Electron-density and gap bound on the electronic permittivity

STATEMENT

Let an insulator contain n electrons per unit volume, core and valence electrons counted alike, and let E_g be the lowest photon energy at which it absorbs light polarized along a principal axis x. Its electronic permittivity k_el along x is its relative permittivity at zero frequency with the nuclei held fixed. Under premises P1 to P5 below,

0 < k_el − 1 ≤ (ħω_p/E_g)², with ω_p² = ne²/(ε₀m).   (1)

Here e is the elementary charge, m the mass of the free electron, ε₀ the vacuum permittivity, and ω_p the plasma frequency of the total electron density. Equality holds when the whole absorption is one sharp line at E_g, and in no other case.

The bound follows from two integrals over the same absorption spectrum χ₂(ω), the imaginary part of the electronic susceptibility. The first is the Kramers–Kronig relation at zero frequency,

k_el − 1 = (2/π) ∫₀^∞ [χ₂(ω)/ω] dω.   (2)

The second is the f-sum rule,

(2/π) ∫₀^∞ ω χ₂(ω) dω = ω_p².   (3)

Equation (3) fixes the total strength of the absorption by the electron density. Equation (2) weights each part of that strength by 1/ω², and the threshold sets the largest value that this weight can take. Both equations are derived below.

CONVENTIONS AND PREMISES

SI units are used. The electron has charge −e, with e > 0. Fields vary in time as exp(−iωt). The relative permittivity is 1 + χ(ω), with χ = χ₁ + iχ₂. The symbol ℰ denotes an electric field and E an energy.

P1. Electrons and nuclei. The nuclei are fixed. The N electrons in the sample volume V, with n = N/V, obey the nonrelativistic Hamiltonian

H = Σ_i p_i²/(2m) + U(r₁, …, r_N).   (4)

The potential energy U is a function of the electron positions and contains no momentum operator. It may include the attraction to the nuclei and the full Coulomb repulsion between the electrons.

P2. Field. A uniform field ℰ(t) acts along x, a principal axis of the permittivity tensor, through the electric-dipole coupling H′ = eℰ(t)X, where X = Σ_i x_i. The sample is a macroscopic slab with x parallel to its faces. There is then no depolarizing field, and ℰ is also the macroscopic field inside the slab. The microscopic fields that the displaced electrons exert on one another are contained in U. The induced polarization is P = −e(⟨X⟩ − ⟨X⟩₀)/V, where ⟨X⟩₀ is the mean value without the field.

P3. Initial state. Before the field is applied, the electrons are in their ground state.

P4. Response. The polarization is linear in the field, causal, and independent of the choice of time origin:

P(t) = ε₀ ∫₀^∞ G(τ) ℰ(t − τ) dτ.   (5)

For the macroscopic sample the response function G is real and bounded and has the form

G(t) = G_c(t) + Σ_j (S_j/ω_j) sin(ω_j t).   (6)

The part G_c is absolutely integrable and describes continuous absorption. The sum has finitely many terms, each describing a sharp line of frequency ω_j > 0 and strength S_j. The susceptibility is defined for complex frequency z with Im z > 0 by

χ(z) = ∫₀^∞ G(t) exp(izt) dt,   (7)

and on the real axis as the limit from above. By definition, k_el = 1 + χ(0).

P5. Gap. There is an energy E_g = ħω_g > 0 such that χ₂(ω) = 0 for 0 ≤ ω < ω_g. The condition covers lines as well as continua. If a bound exciton absorbs below the continuum, E_g is therefore the energy of the lowest such exciton.

These premises are the range of validity of (1). Since P1 fixes the nuclei, k_el contains no polarization from the displacement of ions or the rotation of polar groups, and (1) places no limit on those contributions to the static permittivity.

PROOF

Step 1. Causality makes the susceptibility analytic.

Let χ_c be the transform (7) of G_c. The integral runs over t ≥ 0, where |exp(izt)| ≤ 1 for Im z ≥ 0. Since G_c is absolutely integrable, χ_c is continuous in the closed upper half-plane and analytic in its interior. By the Riemann–Lebesgue lemma it tends to zero as |z| → ∞ in that half-plane. Since G_c is real, χ_c(−ω) is the complex conjugate of χ_c(ω) for real ω. The real part of χ_c is thus even in ω and the imaginary part odd.

For a line, the integral (7) gives

S_j/(ω_j² − z²) = [S_j/(2ω_j)] [1/(ω_j − z) + 1/(ω_j + z)].

Put z = ω + iη with η > 0. The imaginary part of 1/(ω_j − z) is η/[(ω_j − ω)² + η²], which tends to πδ(ω − ω_j) as η → 0. At positive frequencies the line therefore contributes

χ₂(ω) = [πS_j/(2ω_j)] δ(ω − ω_j).   (8)

Step 2. The absorption is non-negative.

Apply a smooth field pulse with Fourier transform A(ω) = ∫ ℰ(t) exp(iωt) dt. The work done on the electrons per unit volume is W = ∫ ℰ (dP/dt) dt. By (5) and (7), the transform of dP/dt is −iωε₀χ(ω)A(ω). Parseval's theorem then gives

W = (ε₀/2π) ∫ (−iω) χ(ω) |A(ω)|² dω,

where the integral covers all real ω. For a real field |A|² is even. The term with ωχ₁ is odd and cancels, while the term with ωχ₂ is even, so that

W = (ε₀/π) ∫₀^∞ ω χ₂(ω) |A(ω)|² dω.   (9)

By P3 the electrons start in the state of lowest energy, so W ≥ 0 for every pulse. A long pulse can have its spectrum concentrated in an arbitrarily narrow interval around any positive frequency. Hence χ₂(ω) ≥ 0 for all ω > 0, and by (8) every S_j ≥ 0.

Step 3. The Kramers–Kronig relation.

Take a real ξ > 0 and integrate the function zχ_c(z)/(z² + ξ²) along the real axis from −R to R and back along the semicircle of radius R > ξ in the upper half-plane. By Step 1 the contour encloses one singularity, the simple pole at z = iξ, whose residue is χ_c(iξ)/2.

On the semicircle the factor z/(z² + ξ²) is of order 1/R, the path has length πR, and χ_c tends to zero. The semicircle therefore contributes nothing as R → ∞, and the residue theorem gives

∫ ω χ_c(ω)/(ω² + ξ²) dω = iπ χ_c(iξ),

with the integral taken symmetrically over the real axis. The real part of χ_c gives an odd integrand and cancels. The imaginary part gives an even integrand and contributes twice its integral over positive frequencies. Division by iπ yields

χ(iξ) = (2/π) ∫₀^∞ ω χ₂(ω)/(ω² + ξ²) dω   (10)

for the continuous part.

Each line satisfies (10) as well. Its transform at z = iξ is S_j/(ω_j² + ξ²), and inserting (8) on the right of (10) gives the same expression. Since (10) is linear in χ, it holds for the whole susceptibility.

Now let ξ decrease to zero. The left side tends to χ(0) = k_el − 1 by continuity. On the right the integrand is non-negative by Step 2 and increases toward χ₂/ω. The monotone convergence theorem allows the limit to be taken inside the integral, which proves (2).

Step 4. The first response to an impulse is that of free electrons.

Apply the field ℰ(t) = A₀δ(t), with A₀ a small constant. By (5), the polarization at t > 0 is P(t) = ε₀A₀G(t). Its initial value and slope can also be found from the Schrödinger equation.

The pulse has zero duration, so H produces no evolution while it acts, and the coupling H′ multiplies the wave function by the phase factor exp(−ieA₀X/ħ). A phase factor leaves the probability density of the positions unchanged. Hence P = 0 immediately after the pulse.

The momenta do change. With p_ix = −iħ ∂/∂x_i, the product rule gives

exp(ieA₀X/ħ) p_ix exp(−ieA₀X/ħ) = p_ix − eA₀.

Every electron thus receives the momentum −eA₀, however strongly it is bound.

By P1 the potential U commutes with X. The rate of change of ⟨X⟩ is therefore set by the kinetic term of (4):

d⟨X⟩/dt = (i/ħ)⟨[H, X]⟩ = (1/m) Σ_i ⟨p_ix⟩.   (11)

This rate is zero in the stationary ground state. Immediately after the pulse it is consequently −NeA₀/m, and

dP/dt = (−e/V)(−NeA₀/m) = ne²A₀/m.

Comparison with P(t) = ε₀A₀G(t) gives G(0) = 0 and the initial slope

lim (t → 0+) G(t)/t = ne²/(ε₀m) = ω_p².   (12)

The potential has dropped out. This is why ω_p contains the free-electron mass and the density of all the electrons, and why it is the same for every principal axis.

Step 5. The f-sum rule.

Put z = iξ in (7), multiply by ξ², and substitute t = s/ξ:

ξ²χ(iξ) = ∫₀^∞ [G(s/ξ)/(s/ξ)] s exp(−s) ds.   (13)

The ratio G(t)/t is bounded, because G is bounded and the ratio has the finite limit (12) at t = 0. As ξ → ∞ the bracket tends to ω_p² at each s. By the dominated convergence theorem, and because ∫₀^∞ s exp(−s) ds = 1, the quantity ξ²χ(iξ) tends to ω_p².

The same quantity follows from (10):

ξ²χ(iξ) = (2/π) ∫₀^∞ ω χ₂(ω) [ξ²/(ω² + ξ²)] dω.

Here the bracket increases toward 1 as ξ grows, and ωχ₂ is non-negative. By monotone convergence the right side tends to (2/π) ∫₀^∞ ωχ₂ dω. Equating the two limits proves (3), and shows at the same time that the integral in (3) converges.

Step 6. The gap gives the bound.

Divide (3) by ω_g² and subtract (2). By P5 both integrals receive their contributions from ω ≥ ω_g, a line at ω_g included, so

ω_p²/ω_g² − (k_el − 1) = (2/π) ∫ ω χ₂(ω) (1/ω_g² − 1/ω²) dω, taken over ω ≥ ω_g.   (14)

In this range ωχ₂ ≥ 0 by Step 2, and 1/ω_g² − 1/ω² ≥ 0. The right side is therefore non-negative. With ω_g = E_g/ħ, this is the upper bound in (1).

The factor 1/ω_g² − 1/ω² is strictly positive above ω_g. The right side of (14) thus vanishes when there is no absorption above ω_g, and is positive otherwise. In the first case (3) requires the whole strength ω_p² to lie in one line at ω_g, which is the stated condition for equality.

Finally, (3) shows that χ₂ is not identically zero. Since χ₂ is non-negative, the integral (2) is strictly positive, and k_el > 1. This completes the proof.

CONSEQUENCES

The mean excitation energy

Write E = ħω and E_p = ħω_p, and define the distribution of oscillator strength

f(E) = 2Eχ₂/(πE_p²).   (15)

It is non-negative, vanishes below E_g, and has unit integral by (3). Equation (2) becomes

k_el − 1 = E_p² ∫ [f(E)/E²] dE = (E_p/E_m)²,   (16)

where the mean excitation energy E_m is defined by 1/E_m² = ∫ [f(E)/E²] dE. The bound (1) is the statement E_m ≥ E_g. By (16), two quantities determine the electronic permittivity: k_el − 1 is proportional to the electron density and inversely proportional to E_m².

Partial knowledge of the spectrum narrows the range. Let w be the fraction of the strength at energies up to some E₁ > E_g. For that fraction, 1/E² lies between 1/E₁² and 1/E_g². For the remaining fraction 1 − w, it lies between 0 and 1/E₁². Inserting these limits in (16) gives

w E_p²/E₁² ≤ k_el − 1 ≤ E_p² [w/E_g² + (1 − w)/E₁²].   (17)

Conditions for a low permittivity

Suppose that an interconnect dielectric is to have k_el ≤ k*, for a target value k* > 1. By (16) this is equivalent to E_m ≥ E_p/√(k* − 1). By (1), a sufficient condition that requires no knowledge of the spectrum above threshold is

n ≤ n* = ε₀m(k* − 1)E_g²/(ħ²e²).   (18)

The left inequality of (17) gives a necessary condition, which must hold for every E₁ > E_g:

w ≤ (k* − 1)(E₁/E_p)².   (19)

A dielectric with n > n* can therefore meet the target, provided that enough of its oscillator strength lies far enough above the threshold.

The bound is attained

Let independent electrons be held in separate harmonic wells of frequency ω₀ along x. The force is linear in the displacement, so Ehrenfest's theorem gives a closed equation for the polarization:

d²P/dt² + ω₀²P = ε₀ω_p²ℰ.

Its impulse response is G(t) = (ω_p²/ω₀) sin(ω₀t), a single line of strength ω_p². Then E_g = ħω₀ and k_el − 1 = (ħω_p/E_g)². No smaller numerical factor can therefore stand on the right of (1).

Spectra that fall below the bound

For a shape parameter q > 0, consider the distribution

f(E) = q(q + 1) E_g^q (E − E_g)/E^(q+2) for E ≥ E_g,   (20)

with f = 0 below E_g. The substitution u = E_g/E turns the element of strength f dE into q(q + 1)(1 − u)u^(q−1) du, with u between 0 and 1. Its integral is q(q + 1)[1/q − 1/(q + 1)] = 1, so the sum rule is met. In (16) the weight 1/E² equals u²/E_g², and the integral becomes q(q + 1)[1/(q + 2) − 1/(q + 3)]/E_g². Hence

k_el − 1 = (E_p/E_g)² q(q + 1)/[(q + 2)(q + 3)].   (21)

The last factor is the product of q/(q + 2) and (q + 1)/(q + 3). It rises continuously from 0 to 1 as q goes from 0 to ∞. At fixed n and E_g, the relations (2) and (3), non-negative absorption and the gap are thus compatible with every value in the range (1). They imply no lower limit above k_el = 1.

The valence density cannot replace the total density

Take independent electrons with a one-electron Hamiltonian h of the form (4), and spin orbitals a, b of energies E_a, E_b. The oscillator strength of the transition from a to b is

f_ab = 2m(E_b − E_a)|⟨b|x|a⟩|²/ħ², so that f_ba = −f_ab.

The expectation value of the identity [x, [h, x]] = ħ²/m in orbital a gives the Thomas–Reiche–Kuhn rule Σ_b f_ab = 1, where b runs over all orbitals, occupied or empty. In first-order perturbation theory, each transition from an occupied to an empty orbital gives a line of strength e²f_ab/(ε₀mV). The Pauli principle excludes transitions between occupied orbitals.

Divide the occupied orbitals into N_v valence orbitals v and N_c lower-lying core orbitals c, and sum the rule over the valence orbitals. The terms that connect two valence orbitals cancel in pairs. The terms that lead down to the core add up to −T, where T = Σ_c Σ_v f_cv ≥ 0. The transitions to empty orbitals therefore carry

Σ_v Σ_(b empty) f_vb = N_v + T.   (22)

The same argument gives N_c − T for the transitions from the core to empty orbitals. The total is N, but the valence transitions carry more than N_v whenever T > 0.

The harmonic wells provide a counterexample to a bound written with the valence density. Let the motion transverse to x stay in its lowest state, and fill the levels l = 0 and l = 1 of each well, calling them core and valence. The upward transitions of a harmonic oscillator go from l to l + 1 and have strength l + 1. The transition from 0 to 1 is blocked, and that from 1 to 2 has strength 2. The valence electrons are half of the total and carry all of the strength. Since this system attains (1) with the total density, its k_el − 1 is twice the value that the valence density would allow.

NUMERICAL ILLUSTRATION: A MODEL OF HEXAGONAL BORON NITRIDE

Consider a stack of honeycomb layers with one boron and one nitrogen atom in each cell of a layer. The model has an assumed in-plane lattice constant a = 0.25 nm and an assumed layer spacing d = 0.33 nm. It is taken to be uniaxial about the layer normal, so that any in-plane direction is a principal axis. The field lies in the plane, and the absorption threshold for this polarization is assumed to be E_g = 6 eV. The results below are those of this model.

The volume per BN pair is (√3/2)a²d = 0.0179 nm³. Boron supplies 5 electrons and nitrogen 7, the 1s electrons included, which makes 12 per pair. The total density and the plasma energy are

n = 6.72 × 10²³ cm⁻³,

E_p = ħ√(ne²/(ε₀m)) = 30.4 eV.

Then (E_p/E_g)² = 25.7, and (1) gives for the in-plane electronic permittivity

1 < k_el ≤ 26.7.

The upper value would be reached if all the electrons contributed their strength to a single line at 6 eV.

To spread the strength over higher energies at the same density and threshold, take the distribution (20) with the assumed shape parameter q = 1. The last factor in (21) is then 1/6, so that

E_m = √6 E_g = 14.7 eV and k_el = 5.29.

For this spectrum the fraction of the strength up to E₁ is the integral of 2(1 − u) from u = E_g/E₁ to 1, which is w = (1 − E_g/E₁)². At E₁ = 2E_g = 12 eV it equals 1/4. With this one fraction known, (17) narrows the range to 2.61 ≤ k_el ≤ 12.3, which contains the value found from the full spectrum.

The shape parameter q is varied in the figure at fixed E_p = 30.4 eV and E_g = 6 eV, with k_el from (21) drawn between the limits (17) for E₁ = 2E_g, where integration of (20) gives w = 1 − (q + 2)/2^(q+1). As q grows, the strength gathers at the threshold and k_el rises from near 1 toward the value 26.7 set by (1). The upper limit in (17) approaches the same value, while the lower limit levels off at 1 + (E_p/E₁)² = 7.43.

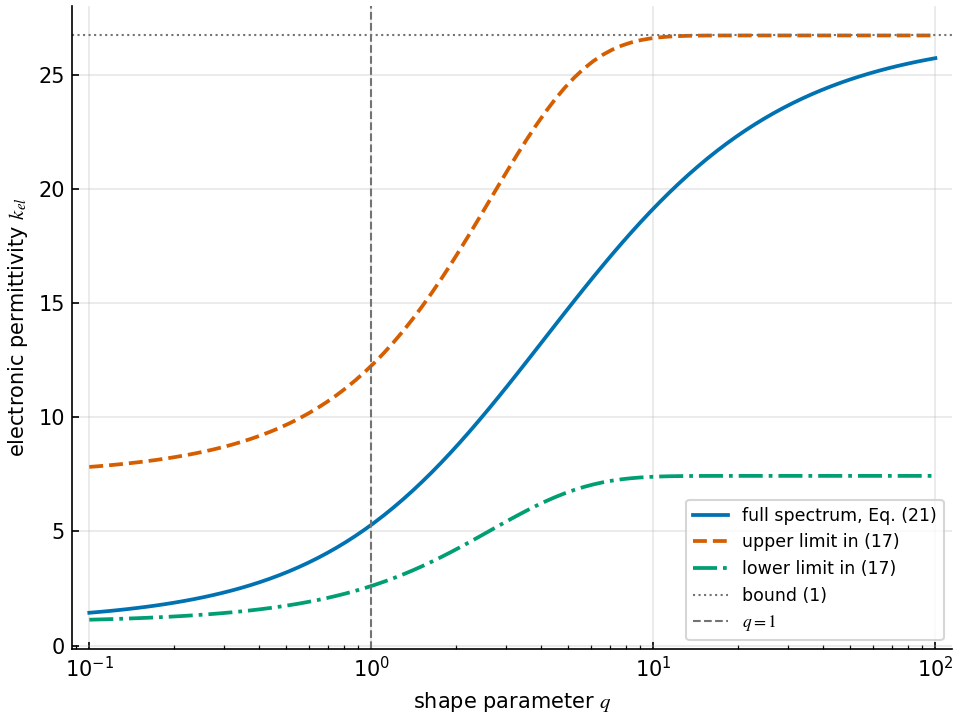

Finally, set the target k* = 3. At the assumed threshold, condition (18) guarantees the target for densities up to n* = 5.22 × 10²² cm⁻³, which is 7.8 % of the density of the model. At its full density the model meets the target when E_m is at least 21.5 eV, and (19) then requires that no more than 31 % of the strength lie below 12 eV. The spectrum with q = 1 passes this necessary test, but its mean excitation energy of 14.7 eV is below the required value, and its electronic permittivity of 5.29 exceeds the target.